# Overtone splitting of a triply degenerate mode in a spherical top

A mode $\nu_3$ with three degenerate components has six states with two quanta. Anharmonicity and vibrational angular momentum split them into three levels, measured from the vibrational ground state:

$$
\begin{aligned}
A_1:&\quad 2\nu+2X_{33}-4G_{33}\\
E:&\quad 2\nu+2X_{33}+2G_{33}+12T_{33}\\
F_2:&\quad 2\nu+2X_{33}+2G_{33}-8T_{33}
\end{aligned}
$$

Here $\nu$ is the wavenumber of the fundamental. This page derives the levels and expresses $X_{33}$, $G_{33}$ and $T_{33}$ through the force field of an octahedral XY$_6$ molecule.

## 1. Premises and conventions

1. All energies are divided by $hc$ and are wavenumbers. The rotational quantum number is $J=0$.
2. The harmonic operator is $H_0=\sum_s\omega_s(n_s+\tfrac12)$. The dimensionless coordinates of $\nu_3$ are $x,y,z$, also written $q_i$, with $q_i=(a_i+a_i^\dagger)/\sqrt2$ and $[a_i,a_j^\dagger]=\delta_{ij}$. They transform like the components of a vector (species $F_{1u}$).
3. Cubic potential terms are of first order. Quartic terms and the vibrational angular momentum term are of second order. Energies are kept to second order.
4. All other modes are in their ground state. A block is the set of states with a given number $v$ of $\nu_3$ quanta. Its harmonic energy coincides with that of no state outside the block.
5. Force constants are derivatives of the potential at equilibrium, for example $\phi_{xxyy}=\partial^4V/\partial x^2\partial y^2$.

The overtone species carry a suffix $g$ in the octahedral group, which is dropped here.

## 2. The form of the effective operator

To second order, the effective operator in a block conserves the number of $\nu_3$ quanta, $N=\sum_i a_i^\dagger a_i$. It contains at most four ladder operators of $\nu_3$: a quartic term supplies at most four. Two cubic terms also supply at most four, because inversion forbids a term cubic in $x,y,z$ and each allowed cubic term therefore contains a coordinate of another mode.

Put the operator in normal order, with creation operators on the left.

**One-body part.** It has the form $\sum_{ij}m_{ij}a_i^\dagger a_j$. The ground state of the other modes is totally symmetric, so the matrix $m$ commutes with all octahedral operations. The three components form an irreducible representation, and Schur's lemma gives $m_{ij}=m\,\delta_{ij}$.

**Two-body part.** The products $a_i^\dagger a_j^\dagger$ span $A_1+E+F_2$, each species once, and so do the products $a_ia_j$. An invariant couples equal species, so there are three independent invariants. A convenient set is

$$
D=\sum_i a_i^{\dagger2}a_i^2,\qquad N(N-1)=\sum_{ij}a_i^\dagger a_j^\dagger a_ia_j,\qquad S=\sum_{ij}a_i^{\dagger2}a_j^2 .
$$

The effective operator is therefore

$$
H_{\rm eff}=E_0+\nu N+\alpha D+\beta N(N-1)+\gamma S. \tag{1}
$$

The two-body terms annihilate states with zero or one quantum. Hence the coefficient of $N$ is the fundamental wavenumber $\nu$, with all one-body corrections included.

### Angular momentum and the anisotropic operator

The dimensionless angular momentum of the mode is $l_i=-\mathrm i\sum_{jk}\epsilon_{ijk}a_j^\dagger a_k$. Contracting the two $\epsilon$ symbols in $l^2$ gives

$$
l^2=\sum_{jk}\left(a_j^\dagger a_ka_k^\dagger a_j-a_j^\dagger a_ka_j^\dagger a_k\right).
$$

In normal order the first sum is $N(N-1)+3N$ and the second is $S+N$. Therefore

$$
l^2=N(N+1)-S. \tag{2}
$$

For the anisotropic part, define

$$
O_{33}=10D-4N(N-1)-2S. \tag{3}
$$

This subtracts from $10D$ its average over all orientations of the axes. For a unit vector $e$ the average of $e_ie_je_ke_m$ is $(\delta_{ij}\delta_{km}+\delta_{ik}\delta_{jm}+\delta_{im}\delta_{jk})/15$, so the average of $D$ is $[S+2N(N-1)]/5$.

The standard form of the operator is

$$
H_{\rm eff}=E_0'+\omega'\left(N+\tfrac32\right)+X_{33}\left(N+\tfrac32\right)^2+G_{33}\,l^2+T_{33}\,O_{33}. \tag{4}
$$

The parameter $\omega'$ absorbs the one-body corrections. Inserting (2) and (3) and comparing the two-body terms with (1) gives

$$
\alpha=10T_{33},\qquad \beta=X_{33}+G_{33}-4T_{33},\qquad \gamma=-G_{33}-2T_{33}.
$$

Solving for the spectroscopic parameters,

$$
T_{33}=\frac{\alpha}{10},\qquad G_{33}=-\gamma-\frac{\alpha}{5},\qquad X_{33}=\beta+\gamma+\frac{3\alpha}{5}. \tag{5}
$$

## 3. The levels with two quanta

Write $|n_xn_yn_z\rangle$ for the number states. Symmetry-adapted states are

- $A_1$: $(|200\rangle+|020\rangle+|002\rangle)/\sqrt3$;
- $E$: $(|200\rangle-|020\rangle)/\sqrt2$ and $(2|002\rangle-|200\rangle-|020\rangle)/\sqrt6$;
- $F_2$: $|011\rangle$, $|101\rangle$ and $|110\rangle$.

The operator $D$ gives 2 on a doubly excited component and 0 on two singly excited ones. Further, $S|200\rangle=2(|200\rangle+|020\rangle+|002\rangle)$, and likewise for $|020\rangle$ and $|002\rangle$, while $S|110\rangle=0$. With (2) and (3) this gives the eigenvalues below.

| Species | $D$ | $N(N-1)$ | $S$ | $l^2$ | $O_{33}$ |
|---|---:|---:|---:|---:|---:|
| $A_1$ | 2 | 2 | 6 | 0 | 0 |
| $E$ | 2 | 2 | 0 | 6 | 12 |
| $F_2$ | 0 | 2 | 0 | 6 | −8 |

The $A_1$ state has $l=0$, and the other five states form $l=2$.

For one quantum, $l^2=2$ and $O_{33}=0$. Equation (4) gives the fundamental

$$
\nu=\omega'+X_{33}\left[\left(\tfrac52\right)^2-\left(\tfrac32\right)^2\right]+2G_{33}=\omega'+4X_{33}+2G_{33}.
$$

For two quanta it gives

$$
E_\Gamma-E_{\rm ground}=2\omega'+10X_{33}+G_{33}\langle l^2\rangle_\Gamma+T_{33}\langle O_{33}\rangle_\Gamma .
$$

Substituting $2\omega'=2\nu-8X_{33}-4G_{33}$,

$$
E_\Gamma-E_{\rm ground}=2\nu+2X_{33}+G_{33}\left(\langle l^2\rangle_\Gamma-4\right)+T_{33}\langle O_{33}\rangle_\Gamma. \tag{6}
$$

The table turns (6) into the three levels stated at the top. Their differences isolate the splitting parameters:

$$
T_{33}=\frac{E_E-E_{F_2}}{20},\qquad
G_{33}=\frac16\left(\frac{2E_E+3E_{F_2}}5-E_{A_1}\right).
$$

The remaining sections find the parameters from the molecular force field.

## 4. Quartic terms

The quartic potential within the mode is

$$
V_4=\frac{\phi_{xxxx}}{24}\sum_iq_i^4+\frac{\phi_{xxyy}}4\sum_{i<j}q_i^2q_j^2 .
$$

It acts in first order, so its number-conserving part is needed. Normal ordering gives

$$
q_i^4\to\tfrac14\left(6a_i^{\dagger2}a_i^2+12a_i^\dagger a_i+3\right),
$$

$$
q_i^2q_j^2\to\tfrac14\left[(2n_i+1)(2n_j+1)+a_i^{\dagger2}a_j^2+a_j^{\dagger2}a_i^2\right]\qquad(i\ne j).
$$

The sums over pairs follow from the definitions of the invariants:

$$
\sum_{i<j}n_in_j=\tfrac12[N(N-1)-D],\qquad
\sum_{i<j}\left(a_i^{\dagger2}a_j^2+a_j^{\dagger2}a_i^2\right)=S-D.
$$

The two-body part of $V_4$ is thus

$$
\frac{\phi_{xxxx}-3\phi_{xxyy}}{16}\,D+\frac{\phi_{xxyy}}{16}\left[2N(N-1)+S\right].
$$

Equation (5) converts these coefficients into

$$
X^{(4)}=\frac{3(\phi_{xxxx}+2\phi_{xxyy})}{80},\quad
G^{(4)}=-\frac{\phi_{xxxx}+2\phi_{xxyy}}{80},\quad
T^{(4)}=\frac{\phi_{xxxx}-3\phi_{xxyy}}{160}. \tag{7}
$$

Quartic terms that also contain other modes are averaged over the ground state of those modes. What survives is at most quadratic in $\nu_3$ operators and enters $\nu$ or $E_0$. A term cubic in $\nu_3$ and linear in another mode averages to zero.

## 5. Vibrational angular momentum

At $J=0$ the kinetic energy contains $B\,\boldsymbol\pi^2$, where $\boldsymbol\pi$ is the vibrational angular momentum in units of $\hbar$. The rotational constant $B=h/(8\pi^2cI)$ is the same for all axes, with $I$ the equilibrium moment of inertia.

The part of $\boldsymbol\pi$ that involves $\nu_3$ alone is $\zeta_3\boldsymbol l$, where $\zeta_3$ is the Coriolis constant. Every other part contains an operator of another mode. In $\boldsymbol\pi^2$, averaged over the ground state of the other modes, the cross terms with $\zeta_3\boldsymbol l$ vanish. The squares of the other parts are at most quadratic in $\nu_3$ operators and enter $\nu$ or $E_0$. The remaining term is $B\zeta_3^2l^2$, so

$$
G^{(\zeta)}=B\zeta_3^2,\qquad X^{(\zeta)}=T^{(\zeta)}=0. \tag{8}
$$

## 6. Cubic terms

A two-body contribution from two cubic terms needs two $\nu_3$ coordinates in each. The third coordinate must belong to a species contained in the symmetric square of $F_{1u}$. In XY$_6$ these are $\nu_1$ ($A_{1g}$), $\nu_2$ ($E_g$) and $\nu_5$ ($F_{2g}$). The coupling is

$$
\begin{aligned}
V_3={}&\tfrac12k_1q_1(x^2+y^2+z^2)\\
&+\tfrac12k_2\left[q_{2a}\frac{2z^2-x^2-y^2}{\sqrt3}+q_{2b}(x^2-y^2)\right]\\
&+k_5\left(q_{5,yz}\,yz+q_{5,zx}\,zx+q_{5,xy}\,xy\right).
\end{aligned}
$$

Each term is $q_kC_k$ with $C_k=\sum_{ij}M_{ij}q_iq_j$ and $M$ symmetric. Split $C_k=C_0+C_++C_-$ according to the change of $N$ by $0$, $+2$ and $-2$:

$$
C_0=\sum_{ij}M_{ij}a_i^\dagger a_j+\tfrac12\operatorname{tr}M,\quad
C_+=\tfrac12\sum_{ij}M_{ij}a_i^\dagger a_j^\dagger,\quad
C_-=\tfrac12\sum_{ij}M_{ij}a_ia_j .
$$

The coordinate $q_k$ takes its mode from the ground state to one quantum with matrix element $1/\sqrt2$. Second-order perturbation theory then gives

$$
H_k^{(2)}=-\frac12\left[\frac{C_0C_0}{\omega_k}+\frac{C_-C_+}{\omega_k+2\omega_3}+\frac{C_+C_-}{\omega_k-2\omega_3}\right]. \tag{9}
$$

The denominators are the harmonic energies of the intermediate states relative to the block. Define

$$
s_k=\frac1{2\omega_k},\qquad t_k=\frac{\omega_k}{4(\omega_k^2-4\omega_3^2)} .
$$

The two-body part of (9) is $-(s_kY_k+t_kZ_k)$, where

$$
Y_k=\sum_{ijmn}M_{ij}M_{mn}a_i^\dagger a_m^\dagger a_ja_n,\qquad
Z_k=\sum_{ijmn}M_{ij}M_{mn}a_i^\dagger a_j^\dagger a_ma_n .
$$

Now sum over the components of each mode.

- For $\nu_1$, $M_{ij}=\tfrac12k_1\delta_{ij}$.
- For $\nu_2$, both matrices are diagonal, and the sum of $M_{ii}M_{jj}$ over the two components is $\tfrac14k_2^2(2\delta_{ij}-\tfrac23)$.
- For $\nu_5$, each component has two equal off-diagonal elements $\tfrac12k_5$.

| Mode | $Y$ | $Z$ |
|---|---|---|
| $\nu_1$ | $\tfrac14k_1^2N(N-1)$ | $\tfrac14k_1^2S$ |
| $\nu_2$ | $\tfrac14k_2^2[2D-\tfrac23N(N-1)]$ | $\tfrac14k_2^2[2D-\tfrac23S]$ |
| $\nu_5$ | $\tfrac14k_5^2[S+N(N-1)-2D]$ | $\tfrac14k_5^2[2N(N-1)-2D]$ |

As an example, $\nu_2$ has $\alpha=-\tfrac12k_2^2(s_2+t_2)$, $\beta=\tfrac16k_2^2s_2$ and $\gamma=\tfrac16k_2^2t_2$. Equation (5) gives its share of $T_{33}$ as $-k_2^2(s_2+t_2)/20$. The other entries follow in the same way.

The remaining second-order products of cubic terms leave at most two $\nu_3$ operators after averaging over the other modes. They enter $\nu$ or $E_0$.

## 7. The three parameters

Adding the contributions gives

$$
\begin{aligned}
X_{33}={}&\frac{3(\phi_{xxxx}+2\phi_{xxyy})}{80}-\frac{k_1^2(s_1+t_1)}4-\frac{2k_2^2(s_2+t_2)}{15}-\frac{k_5^2(s_5+t_5)}5,\\
G_{33}={}&B\zeta_3^2-\frac{\phi_{xxxx}+2\phi_{xxyy}}{80}+\frac{k_1^2t_1}4+\frac{k_2^2(3s_2-2t_2)}{30}+\frac{k_5^2(3s_5-2t_5)}{20},\\
T_{33}={}&\frac{\phi_{xxxx}-3\phi_{xxyy}}{160}+\frac{k_5^2(s_5+t_5)-k_2^2(s_2+t_2)}{20}.
\end{aligned} \tag{10}
$$

**Isotropic force field.** If $\phi_{xxxx}=3\phi_{xxyy}$, the quartic potential becomes $\tfrac18\phi_{xxyy}(x^2+y^2+z^2)^2$. If the anisotropic cubic constants $k_2$ and $k_5$ also vanish, (10) gives $T_{33}=0$, and $E$ and $F_2$ coincide. The coupling $k_1$ and the angular momentum term leave this degeneracy intact, because they enter $X_{33}$ and $G_{33}$ but not $T_{33}$.

## 8. Illustration: a model of the SF$_6$ $\nu_3$ ladder

Take an octahedral SF$_6$ model with fluorine mass 18.998 amu and an assumed bond length of 1.56 Å. Four fluorine atoms lie at the bond length $r$ from each fourfold axis, so $I=4m_{\rm F}r^2$ and $B=$ 0.0912 cm$^{-1}$.

All parameters in the next table are assumed. The fundamental $\nu$ is assumed separately from $\omega_3$, because its one-body corrections involve constants that the splitting does not need. The modes $\nu_4$ and $\nu_6$ are assumed to cause no resonance.

| Assumed parameter | Value |
|---|---:|
| $\nu$ | 950 cm$^{-1}$ |
| $\omega_3$ | 960 cm$^{-1}$ |
| $\omega_1,\ \omega_2,\ \omega_5$ | 780, 650, 520 cm$^{-1}$ |
| $\phi_{xxxx},\ \phi_{xxyy}$ | 35, 6 cm$^{-1}$ |
| $k_1,\ k_2,\ k_5$ | −100, −120, 20 cm$^{-1}$ |
| $\zeta_3$ | 0.7 |

Equation (10) gives

- $X_{33}=$ −1.14 cm$^{-1}$;
- $G_{33}=$ 0.513 cm$^{-1}$, of which $B\zeta_3^2$ supplies 0.0447 cm$^{-1}$;
- $T_{33}=$ −0.393 cm$^{-1}$, the sum of 0.106 cm$^{-1}$ from the quartic terms and −0.500 cm$^{-1}$ from the cubic terms.

The overtone levels follow from (6). The last column is the second step of the ladder, from the level with one quantum to the level with two.

| Level | Shift from $2\nu$ / cm$^{-1}$ | Level / cm$^{-1}$ | Second step / cm$^{-1}$ |
|---|---:|---:|---:|
| $A_1$ | -4.33 | 1895.67 | 945.67 |
| $E$ | -5.97 | 1894.03 | 944.03 |
| $F_2$ | 1.90 | 1901.90 | 951.90 |

In this model $E$ is the lowest level and $F_2$ the highest. The negative $T_{33}$ separates them by $20|T_{33}|=$ 7.87 cm$^{-1}$. These values belong to the assumed force field.

How does the order of the levels depend on the anisotropic cubic constant $k_2$? The plot shows the three shifts from $2\nu$ against $k_2$, with all other parameters held at the values assumed above. $E$ and $F_2$ cross at $k_2=$ −58.9 cm$^{-1}$, where the cubic and quartic contributions to $T_{33}$ cancel; at larger $|k_2|$ the $F_2$ level also passes $A_1$ and becomes the highest.

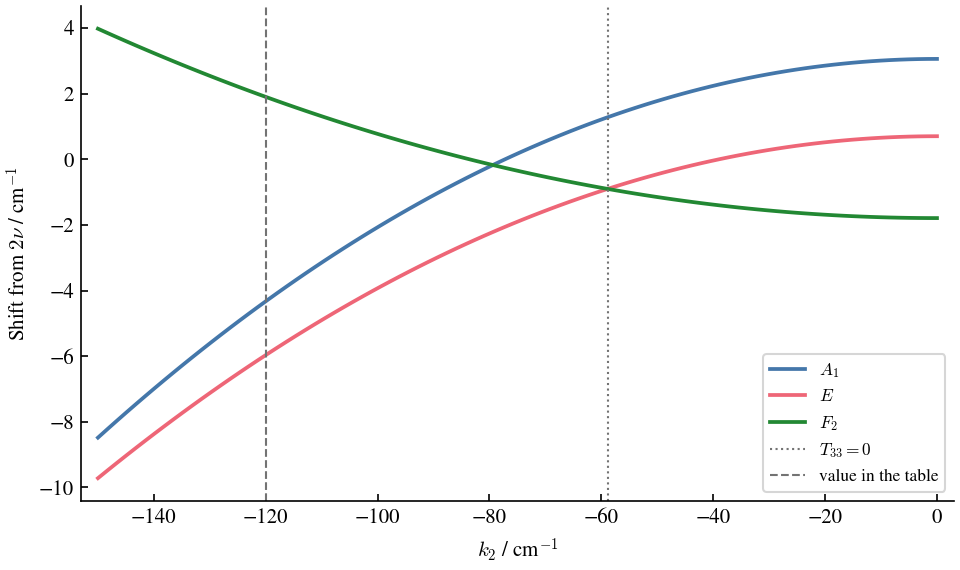

